# Which window moves when I change the water?

I compare two voltages for a water-like model solvent: $W_1$, from the one-electron levels of a molecule A, and $W_2$, from decomposition into hydrogen and oxygen. Which one responds to permittivity, ion radius, water activity and pH, in which direction, and by how much?

## What I start from

$I$ is the adiabatic ionisation energy. The electron affinity $A_e$ is positive when the anion lies below the neutral molecule plus a free electron. I let both stand for gas-phase free energies, set the solvation energy of neutral A to zero, and give both ions the radius $a$. Each ion then has the Born energy

$$G=-\frac{e^2}{8\pi\varepsilon_0 a}\left(1-\frac1\varepsilon\right).$$

Against a reference of absolute potential $E_{\rm abs}$, the standard levels are $E_{\rm ox}=(I+G)/e-E_{\rm abs}$ and $E_{\rm red}=(A_e-G)/e-E_{\rm abs}$. The reference cancels in their difference:

$$W_1=\frac{I-A_e}{e}-\frac{e}{4\pi\varepsilon_0 a}\left(1-\frac1\varepsilon\right).$$

For $\mathrm{H_2O\to H_2+\tfrac12O_2}$, with both gases at unit activity, two electrons pass per molecule:

$$W_2=E^\circ-\frac{RT}{2F}\ln a_w.$$

My assumed parameters are $I$ = 12 eV, $A_e$ = −1 eV, $a$ = 2.0 Å, $\varepsilon$ = 80 and $E^\circ$ = 1.23 V. At 298.15 K and $a_w=1$ they give $W_1$ = 5.89 V and $W_2$ = 1.23 V. With products in their standard states, decomposition has the lower threshold and sets the limit.

## Reasoning first

I change one quantity at a time and hold the others fixed.

- **Lower $\varepsilon$.** Both ions lose stabilisation, so $E_{\rm ox}$ rises, $E_{\rm red}$ falls and $W_1$ widens. The factor $1-1/\varepsilon$ is already close to 1, so I expect a small shift.
- **Larger $a$.** $W_1$ widens again, but now the whole solvation term scales as $1/a$. I expect a larger shift.
- **Lower $a_w$.** The reactant is less active, so decomposition needs more voltage and $W_2$ widens, logarithmically.
- **Higher pH.** Both half-reactions take up one proton per electron. Their potentials fall together by $(RT\ln 10/F)\,\Delta\mathrm{pH}$, so $W_2$ stays put.

## Then the numbers

The finite changes are

$$\Delta W_1=\frac{e}{4\pi\varepsilon_0a}\left(\frac1{\varepsilon'}-\frac1\varepsilon\right),\qquad
\Delta W_1=\frac{e}{4\pi\varepsilon_0}\left(1-\frac1\varepsilon\right)\left(\frac1a-\frac1{a'}\right),$$

and $\Delta W_2=-(RT/2F)\ln(a_w'/a_w)$.

| Change | $\Delta W_1$ / V | $\Delta W_2$ / V |
|---|---|---|
| $\varepsilon$: 80 → 40 | 0.0900 | 0 |
| $a$: 2.0 → 2.2 Å | 0.646 | 0 |
| $a_w$: 1 → 0.1 | 0 | 0.0296 |
| pH: 0 → 7 | 0 | 0 |

The pH change moves each decomposition edge by −0.414 V against the standard hydrogen electrode.

The signs agree with my reasoning, and the radius shift exceeds the permittivity shift. $W_2$ remains below $W_1$ in every row, so of these four changes the water activity alone moves the limit.

## When would the one-electron levels take over?

Setting $W_1=W_2$ at $a_w=1$ gives

$$a^*=\frac{e^2}{4\pi\varepsilon_0}\,\frac{1-1/\varepsilon}{I-A_e-eE^\circ},$$

or 1.21 Å for my parameters. Below this radius, ion solvation pulls $W_1$ under $W_2$, and the limit then responds to $\varepsilon$ and $a$ instead of $a_w$.

Ion radius $a$ is varied in the plot of $W_1$ and $W_2$, with $I$ = 12 eV, $A_e$ = −1 eV, $\varepsilon$ = 80, $E^\circ$ = 1.23 V, $T$ = 298.15 K and $a_w=1$ held fixed. $W_1$ climbs steeply at small radii and more gently at large ones, while $W_2$ stays level. The lower curve sets the limit, which passes from $W_1$ to $W_2$ at $a^*$.

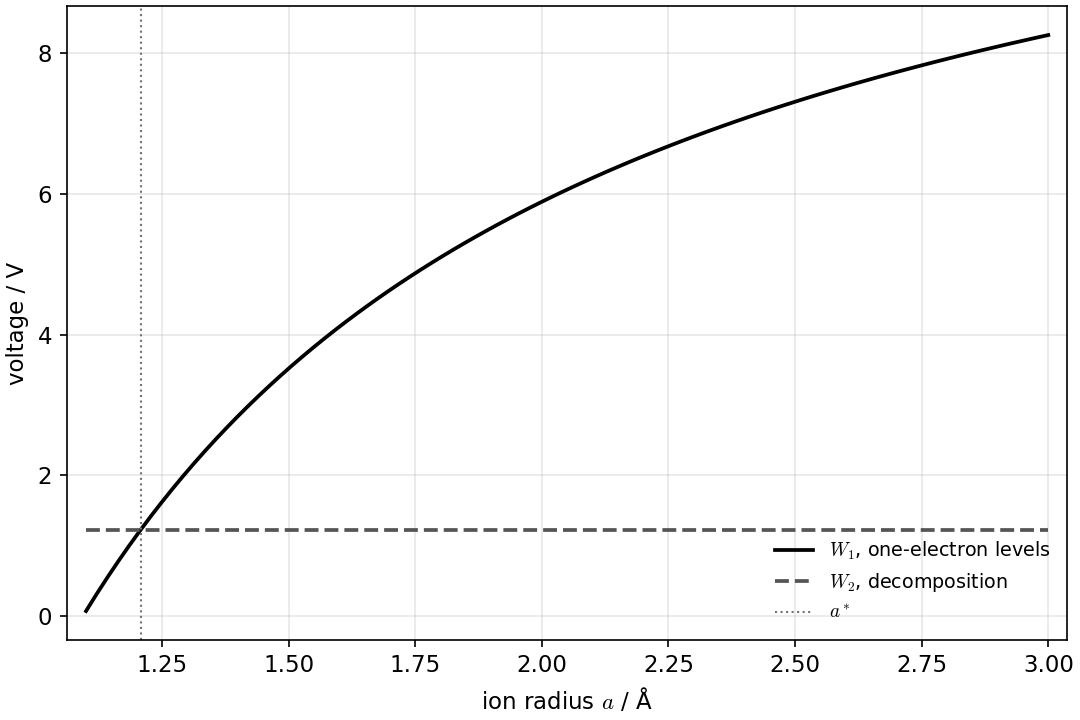

